# Vent area for a low-pressure deflagration: the quasi-steady assumption

## 1. Model and conventions

A gas cabinet of volume $V$ holds a premixed silane-air mixture. Relief panels open into surroundings at pressure $p_0$.

- $p$: overpressure, uniform inside the cabinet; $p\ll p_0$.
- $S_u$: burning velocity, relative to the unburned gas.
- $A_f$: flame area. $A_v$: vent area. $C_d$: discharge coefficient.
- $s=\rho_u/\rho_b$: expansion ratio, unburned over burned density.
- $\gamma$: heat capacity ratio, the same for burned and unburned gas.

Premises:

- The panels are fully open from ignition on.
- Only unburned gas leaves, as an incompressible jet.
- Gas away from the flame is compressed isentropically.
- $S_u$, $s$, $\rho_u$ and $C_d$ are constant.

## 2. Where the assumption enters

Let $W$ be the volume of gas leaving per unit time. The flame consumes unburned volume at the rate $S_uA_f$ and creates burned volume at the rate $sS_uA_f$. Isentropic compression shrinks a volume $V_i$ at the rate $V_i\dot p/(\gamma p_0)$, to leading order in $p/p_0$. Hence

$$\dot V_u=-S_uA_f-W-\frac{V_u}{\gamma p_0}\dot p,\qquad
\dot V_b=sS_uA_f-\frac{V_b}{\gamma p_0}\dot p .$$

The cabinet is rigid, so $\dot V_u+\dot V_b=0$. Adding the two equations gives

$$\frac{V}{\gamma p_0}\,\dot p=Q-W,\qquad Q=(s-1)S_uA_f .$$

Bernoulli's equation for the jet gives

$$W=C_dA_v\sqrt{\frac{2p}{\rho_u}} .$$

**The assumption:** drop the storage term on the left. Then $W=Q$ and

$$p_{qs}=\frac{\rho_u}{2}\left[\frac{(s-1)S_uA_f}{C_dA_v}\right]^2 .$$

Quasi-steady therefore means that all the volume produced leaves at once, and none is stored by compression.

## 3. First correction

Keep the storage term. From $p=\rho_uW^2/(2C_d^2A_v^2)$,

$$\dot p=\frac{\rho_uW\dot W}{C_d^2A_v^2}.$$

The balance becomes

$$W\,(1+\theta\dot W)=Q,\qquad \theta=\frac{\rho_uV}{\gamma p_0C_d^2A_v^2}.$$

Expand in $\theta$ for a smooth $Q(t)$, following the solution that tends to $W=Q$ as $\theta\to0$:

- Order 0: $W=Q$.
- Order 1: $W=Q-\theta Q\dot Q$.

Since $p\propto W^2$,

$$\boxed{\,p\simeq p_{qs}(1-2\varepsilon),\qquad
\varepsilon=\theta\dot Q=\frac{\rho_uV(s-1)S_u\dot A_f}{\gamma p_0C_d^2A_v^2}\,}$$

Here $p_{qs}$ uses the flame area at the same instant.

Reading the result:

- Growing flame, $\dot A_f>0$: part of the production is stored, and $p<p_{qs}$.
- Shrinking flame, $\dot A_f<0$: stored gas is released, and $p>p_{qs}$ at that instant.
- $\varepsilon\propto V/A_v^2$: halving the vent area multiplies $\varepsilon$ by 4.

## 4. A growing flame solved in full

Take a cylindrical flame, ignited along the whole vertical axis of a cabinet of height $H$. Let its radius grow at the rate $sS_u$, the value for burned gas at rest. Then

$$r=sS_ut,\qquad A_f=2\pi Hr,\qquad \dot Q=2\pi H(s-1)sS_u^2 .$$

Compression of the burned gas changes $\dot r$ by a relative amount of order $\varepsilon$. It therefore changes $\varepsilon$ by order $\varepsilon^2$, and the first correction stands. The full solution below holds $\dot r=sS_u$ fixed.

With $Q=\dot Qt$, try $W=mQ$ with constant $m$:

$$m+\varepsilon m^2=1\quad\Rightarrow\quad
m=\frac{\sqrt{1+4\varepsilon}-1}{2\varepsilon}.$$

This solution has $p(0)=0$. It is the one selected by that start: outflow increases with $p$, so the gap between two solutions cannot grow in time. The pressure ratio is

$$\frac{p}{p_{qs}}=m^2=1-2\varepsilon+5\varepsilon^2+\dots$$

The linear term agrees with section 3. The quadratic term is positive, so the first correction slightly overshoots for small $\varepsilon$.

The plot below shows $p/p_{qs}$ for the cylindrical flame against $\varepsilon$, the only parameter on which this ratio depends. The full solution and the first correction leave the quasi-steady value with the same slope. They separate as $\varepsilon$ grows, with the first correction giving the lower pressure.

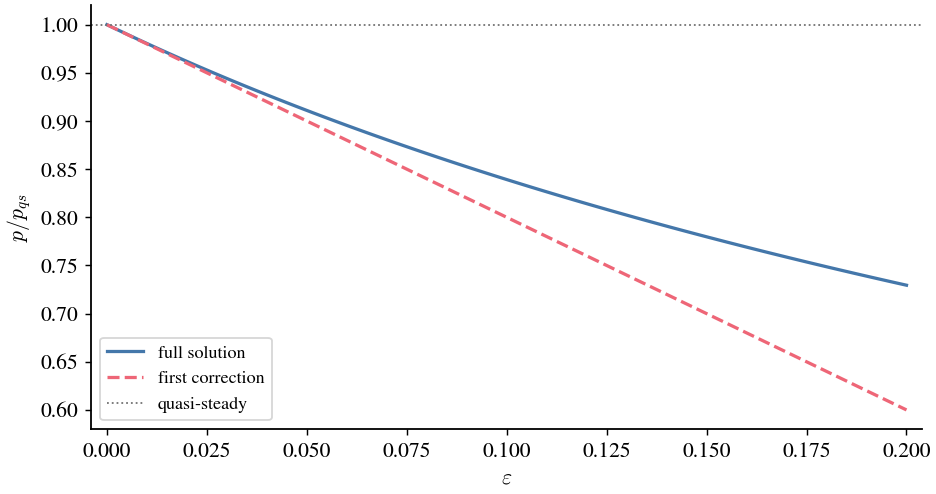

## 5. Size in the gas cabinet

The cabinet has a square base of side 0.6 m, a height of 2 m and surroundings at 101325 Pa. The model parameters are assumed:

| Assumed parameter | Value |
|---|---|
| $S_u$ | 0.5 m/s |
| $s$ | 6 |
| $\rho_u$ | 1.2 kg/m³ |
| $\gamma$ | 1.4 |
| $C_d$ | 0.6 |

Evaluate at a flame radius of 0.2 m, before the flame reaches the walls. This is 66.7 ms after ignition. The flame area is 2.51 m² and $Q$ is 6.28 m³/s.

| $A_v$ (m²) | $p_{qs}$ (Pa) | $\varepsilon$ | First correction to $p$ (%) | Full correction to $p$ (%) |
|---|---|---|---|---|
| 0.15 | 2920 | 0.0709 | −14.2 | −12.1 |
| 0.2 | 1640 | 0.0399 | −7.97 | −7.26 |
| 0.3 | 731 | 0.0177 | −3.54 | −3.39 |

For the middle vent, the first correction lowers the overpressure from 1640 Pa to 1510 Pa. The full solution gives 1530 Pa.

Compare the correction with the small parameter $p_{qs}/p_0$ of the model:

$$\frac{2\varepsilon}{p_{qs}/p_0}=\frac{4V}{\gamma Qt}.$$

Here this ratio is 4.91, whatever the vent area. Storage is weighted by the whole cabinet volume, while $Qt/2$ is the volume produced so far.

## 6. What it does to the vent area

Fix the permitted overpressure $p$ at the chosen instant. The quasi-steady area is

$$A_{qs}=\frac{(s-1)S_uA_f}{C_d}\sqrt{\frac{\rho_u}{2p}} .$$

With storage, the vent has to pass $W=Q-V\dot p/(\gamma p_0)$. For the cylindrical flame $p\propto t^2$, so $\dot p=2p/t$ and

$$A_v=A_{qs}\left(1-\frac{2Vp}{\gamma p_0Qt}\right).$$

The subtracted fraction equals $\varepsilon$ evaluated at $A_v=A_{qs}$. The relative correction to the area is thus half the first correction to the pressure.

For a permitted 2000 Pa at the same flame radius:

- quasi-steady area: 0.181 m²;
- area with storage: 0.173 m²;
- reduction: 4.85 %.

## 7. Which way the assumption errs

Start from $p=0$ and let the flame area vary in any way, continuous or with downward jumps.

- At a smooth pressure maximum, $\dot p=0$. Then $W=Q$, and $p$ equals $p_{qs}$ at that instant.
- If the maximum falls on a downward jump of $A_f$, then $\dot p\ge0$ just before it. Then $W\le Q$, and $p\le p_{qs}$ there.

In both cases

$$p_{\max}\le\frac{\rho_u}{2}\left[\frac{(s-1)S_uA_{f,\max}}{C_dA_v}\right]^2 .$$

Under the premises of section 1, the quasi-steady formula with the largest flame area bounds the peak overpressure from above. 